# How many correction terms do I need for a groove depth?

> *I have a formula with a string of corrections and a plot of its errors. How do I turn that into "use this many terms"?*

You need two inputs: the time of your experiment in the plot's units, and the error you can accept. The formula here gives the depth $d$ of the groove that forms where a grain boundary meets a metal surface, when atoms move both through the vapour (coefficient $A$) and along the surface (coefficient $B$):

$$d \simeq 2m\sqrt{\frac{At}{\pi}}\left(1+\frac{\beta}{4}-\frac{15\beta^2}{32}+\frac{315\beta^3}{128}\right),\qquad \beta=\frac{B}{A^2t}$$

Here $m$ is the slope at the groove root, assumed small, and $t$ is time. Each curve stops the bracket at a different place and compares the result with the exact solution of the same model.

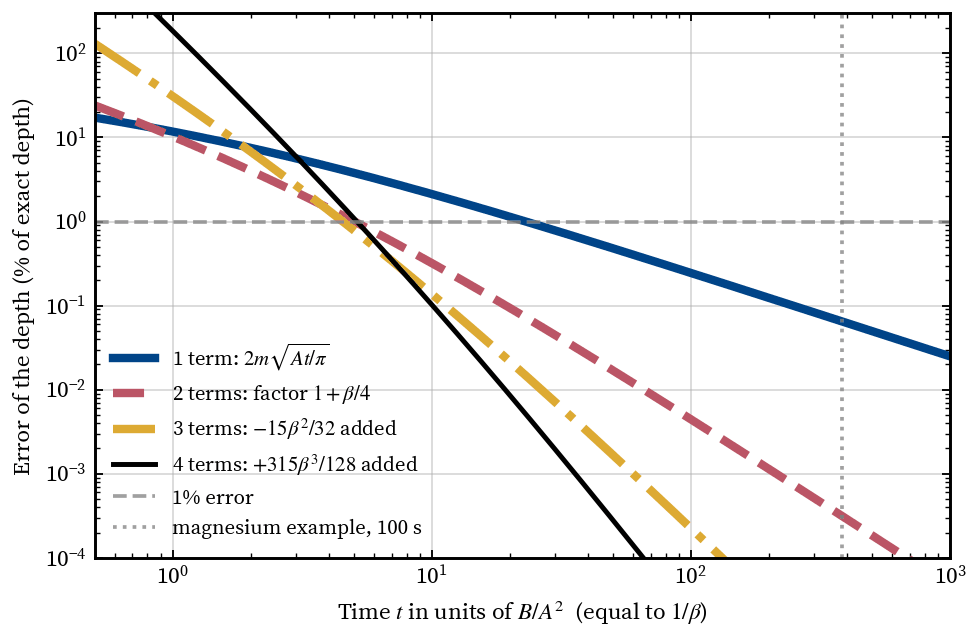

**Step 1: set the tolerance.** For 1%, follow the grey dashed line from right to left. A formula is good enough wherever its curve lies below that line. The blue curve rises through it at about $t=23$, in units of $B/A^2$. The other three cross close together, near 5. So the first correction lets you start four to five times earlier, while the next two gain you almost nothing.

Now repeat this along the $10^{-2}$ gridline, for a tolerance of 0.01%. The three curves have fanned out, and going from two terms to four lets you start more than three times earlier. The useful number of terms depends on the accuracy you ask for.

**Step 2: check that you aren't too early.** Go to $t=1$ and read the curves from two terms to four. The error gets worse with each addition. The corrections there are $0.25$, $-0.47$ and $+2.46$, because the coefficients grow faster than the powers of $\beta$ shrink. The size of the last correction relative to the one before it is

$$\frac{315/128}{15/32}\,\beta=5.25\,\beta,$$

so it is the smaller of the two only after $t=5.25$. This is how an asymptotic series behaves: at a fixed time, there is a best place to stop. If you need 1% at $t=3$, none of these four versions will do, and you should solve the full equation numerically.

**Step 3: put your experiment on the axis.** The dotted line is a worked case with rough values for magnesium at 850 K, after 100 s. The time unit $B/A^2$ is 0.262 s, so the line stands at $100/0.262\approx382$. Read the blue curve where the dotted line cuts it: that is the price of using no correction at all.

Compare your reading with what the model itself leaves out. For this case, diffusion through the solid changes the depth by about 0.5%, and so does keeping the full slope instead of the small-slope approximation. Your reading is well below either, so I'd use one term. The salmon curve promises a far smaller error, but only relative to the model's exact solution, not to a real groove.

**Step 4: shift the line to test your inputs.** The surface diffusivity is poorly known, and $B$ is proportional to it. If it were seven times larger, the time unit would be seven times longer and your experiment would move left to $382/7\approx55$. The blue curve is still below 1% there, so the decision survives for a 1% target.

**If you have no exact curve** for your own problem, use the first term you dropped as an error estimate. With one term kept, that is $\beta/4$, which falls to 1% at $t=25$, close to the blue crossing. With two kept, $15\beta^2/32$ gives $t\approx6.8$, somewhat later than the salmon crossing. In both cases the estimate errs on the safe side.

The slopes show the same rule at work. Towards the right, blue falls by about one decade per decade of time, salmon by about two and yellow by nearly three: each curve follows the power of $\beta$ that was left out.